**The result under comment.** Drops of uniform diameter $d$ fall through gas rising at speed $u_g$, with terminal slip speed $v_t$ between them. For absorption controlled by the gas film, the number of transfer units over a height $Z$ is

$$N=\frac{6k_gu_LZ}{d\,u_g(v_t-u_g)},\qquad 0<u_g<v_t .$$

Here $u_L$ is the liquid volume flux (volume per time and tower cross-section), and $k_g$ is the gas-film coefficient for a concentration driving force, in m/s. At fixed $u_L$, $Z$, $d$, $v_t$ and $k_g$, $N$ is least at $u_g=v_t/2$.

**Beside "gas-film-controlled".** The gas carries dilute NH₃, and the drops carry acid that turns absorbed NH₃ into NH₄⁺. The premise is that acid at the drop surface stays in excess, so the NH₃ concentration in the gas at the surface is zero. With plug flow of gas and interfacial area $a$ per tower volume, the balance over a height $dz$ is

$$u_g\,\frac{dC}{dz}=-k_g a\,C .$$

The penetration, outlet over inlet concentration, is therefore $P=e^{-N}$ with $N=k_gaZ/u_g$.

**Beside "$v_t-u_g$".** Slip is measured relative to the gas. Relative to the wall, a drop falls at $v_t-u_g$. The liquid flux is holdup times this speed, so the holdup, the volume fraction of drops, is

$$\eta=\frac{u_L}{v_t-u_g}.$$

A sphere has area $6/d$ per unit volume, which gives $a=6\eta/d$ and the stated $N$. The derivation takes $\eta\ll1$, so that the gas speed and the gas volume flux are both $u_g$. It also takes drops that are at terminal slip from the top and neither merge nor reach the wall.

**Beside "least".** Faster gas has two effects: its residence time $Z/u_g$ shrinks, while the drops linger and $a$ grows. The logarithmic derivative shows the contest:

$$\frac{1}{N}\frac{dN}{du_g}=-\frac1{u_g}+\frac1{v_t-u_g}.$$

The two terms cancel at $v_t/2$. This is a minimum of $N$, because the product in the denominator,

$$u_g(v_t-u_g)=\frac{v_t^2}{4}-\left(u_g-\frac{v_t}{2}\right)^2,$$

is greatest there. Hence

$$N_{\min}=\frac{24k_gu_LZ}{d\,v_t^2}.$$

**Beside "at fixed $u_L$".** The condition matters. If the liquid is raised in proportion to the gas, $u_L=ru_g$ with constant $r$, then $N=6k_grZ/[d(v_t-u_g)]$. This rises throughout $0<u_g<v_t$, and the interior minimum is gone.

**Beside "rises near suspension".** As $u_g$ approaches $v_t$, the formula for $\eta$ grows without bound and violates its own premise. To keep $\eta$ below a chosen small limit $\eta_m$, one needs $u_g<v_t-u_L/\eta_m$.

## An inverse problem: which speed is the worst?

A model tower of height 3 m sprays acidic drops of diameter 2.00 ± 0.04 mm at a liquid flux of 4.0 ± 0.1 mm/s. The following NH₃ penetrations were made for this exercise and rounded as data are. Each has a standard error of 0.005, independent of the others. The gas speeds and the height are taken as free of error.

| Run | $u_g$ (m/s) | $P$ |
|---|---:|---:|
| 1 | 1.5 | 0.398 |
| 2 | 2.5 | 0.492 |
| 3 | 4.0 | 0.493 |
| 4 | 5.0 | 0.374 |

Find $v_t$, $k_g$, the worst gas speed and the penetration there, with their standard errors.

**Beside "find $v_t$ and $k_g$".** One run cannot separate the two unknowns. Put $K=6k_gu_LZ/d$ and invert the result:

$$y\equiv\frac1{u_gN}=\frac{v_t-u_g}{K},\qquad N=-\ln P .$$

Plotted against $u_g$, $y$ is a straight line of slope $-b$, with $b=1/K$, and it meets zero at $v_t$. The premise is that $k_g$ is the same in all runs, as it is when it depends on drop size, slip speed and gas properties, all held constant.

**Beside "standard error".** A small error in $P$ gives $\sigma_N=\sigma_P/P$, and then

$$\sigma_y=\frac{\sigma_P}{P\,u_gN^2}.$$

| Run | $N$ | $y$ (s/m) | $\sigma_y$ (s/m) |
|---|---:|---:|---:|
| 1 | 0.921 | 0.724 | 0.0099 |
| 2 | 0.709 | 0.564 | 0.0081 |
| 3 | 0.707 | 0.353 | 0.0051 |
| 4 | 0.983 | 0.203 | 0.0028 |

**Beside "straight line".** Use weights $w_i=1/\sigma_{y,i}^2$, held at the values from the data. Let $S_0=\sum w_i$, let $\bar u$ and $\bar y$ be the weighted means, and let $S_{uu}=\sum w_i(u_i-\bar u)^2$. Least squares gives

$$b=-\frac{\sum w_i(u_i-\bar u)\,y_i}{S_{uu}},\qquad K=\frac1b,\qquad v_t=\bar u+K\bar y .$$

The numbers are $\bar u$ = 4.42 m/s, $K$ = 6.80 m²/s² and $v_t$ = 6.38 m/s. The coefficient follows as $k_g=Kd/(6u_LZ)$ = 0.189 m/s.

The weighted sum of squared residuals is 1.42. Four runs less two fitted parameters give it an expected value of 2, so the scatter does not exceed what the stated errors lead one to expect.

**Beside "how errors carry through".** Since $\sum w_i(u_i-\bar u)=0$, the errors of $\bar y$ and $b$ are uncorrelated. Their variances are $1/S_0$ and $1/S_{uu}$. To first order,

$$\delta v_t=K\left[\delta\bar y-(v_t-\bar u)\,\delta b\right],$$

$$\sigma_{v_t}^2=K^2\left[\frac1{S_0}+\frac{(v_t-\bar u)^2}{S_{uu}}\right].$$

The second term is the price of extrapolating from the mean gas speed to suspension. The result is $\sigma_{v_t}$ = 0.034 m/s.

For $k_g$, the errors of drop size and liquid flux enter as well. With these independent of each other and of the penetration errors,

$$\left(\frac{\sigma_{k_g}}{k_g}\right)^2=\frac{K^2}{S_{uu}}+\left(\frac{\sigma_d}{d}\right)^2+\left(\frac{\sigma_{u_L}}{u_L}\right)^2 ,$$

so $\sigma_{k_g}$ = 0.0067 m/s. A miscalibration of $d$ or $u_L$ common to all runs rescales $k_g$ but leaves the fitted $v_t$ untouched.

**Beside "the penetration there".** In fitted quantities, $N_{\min}=K/(v_t/2)^2$. The errors of $K$ and $v_t$ both contain $\delta b$, so they cannot be combined as if independent. Returning to the uncorrelated pair gives

$$\frac{\delta N_{\min}}{N_{\min}}=K\left(1-\frac{2\bar u}{v_t}\right)\delta b-\frac{2K}{v_t}\,\delta\bar y,$$

$$\left(\frac{\sigma_{N_{\min}}}{N_{\min}}\right)^2=K^2\left[\frac{(1-2\bar u/v_t)^2}{S_{uu}}+\frac{4}{v_t^2S_0}\right].$$

The slope error drops out if the weighted mean speed equals $v_t/2$. For these data the relative error of $N_{\min}$ is 0.76 %, smaller than the 1.5 % of $K$.

**Beside "worst": the answer, with its premise checked.**

| Inferred quantity | Value | Standard error |
|---|---:|---:|
| $v_t$ (m/s) | 6.38 | 0.03 |
| $k_g$ (m/s) | 0.189 | 0.007 |
| Worst $u_g=v_t/2$ (m/s) | 3.19 | 0.02 |
| $N_{\min}$ | 0.667 | 0.005 |
| Greatest $P=e^{-N_{\min}}$ | 0.513 | 0.003 |

The last error uses $\sigma_P=P\,\sigma_N$. The largest holdup among the runs, at the fastest gas, is 0.29 %, in keeping with the premise $\eta\ll1$.

The four measured penetrations lie close to the fitted curve $P=e^{-K/[u_g(v_t-u_g)]}$, drawn here against gas speed for $Z$ = 3 m, $d$ = 2.00 mm and $u_L$ = 4.0 mm/s, with $v_t$ and $k_g$ held at their fitted values. Runs 2 and 3, with nearly equal penetrations, stand on opposite sides of the maximum at $v_t/2$, and the penetration falls towards both slower and faster gas.

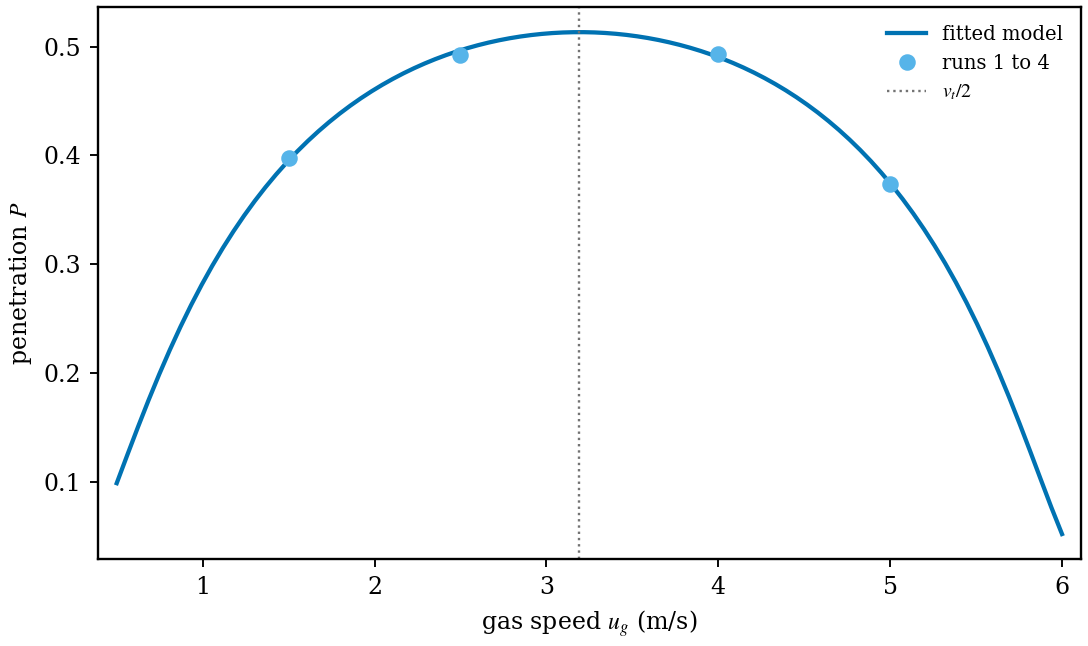

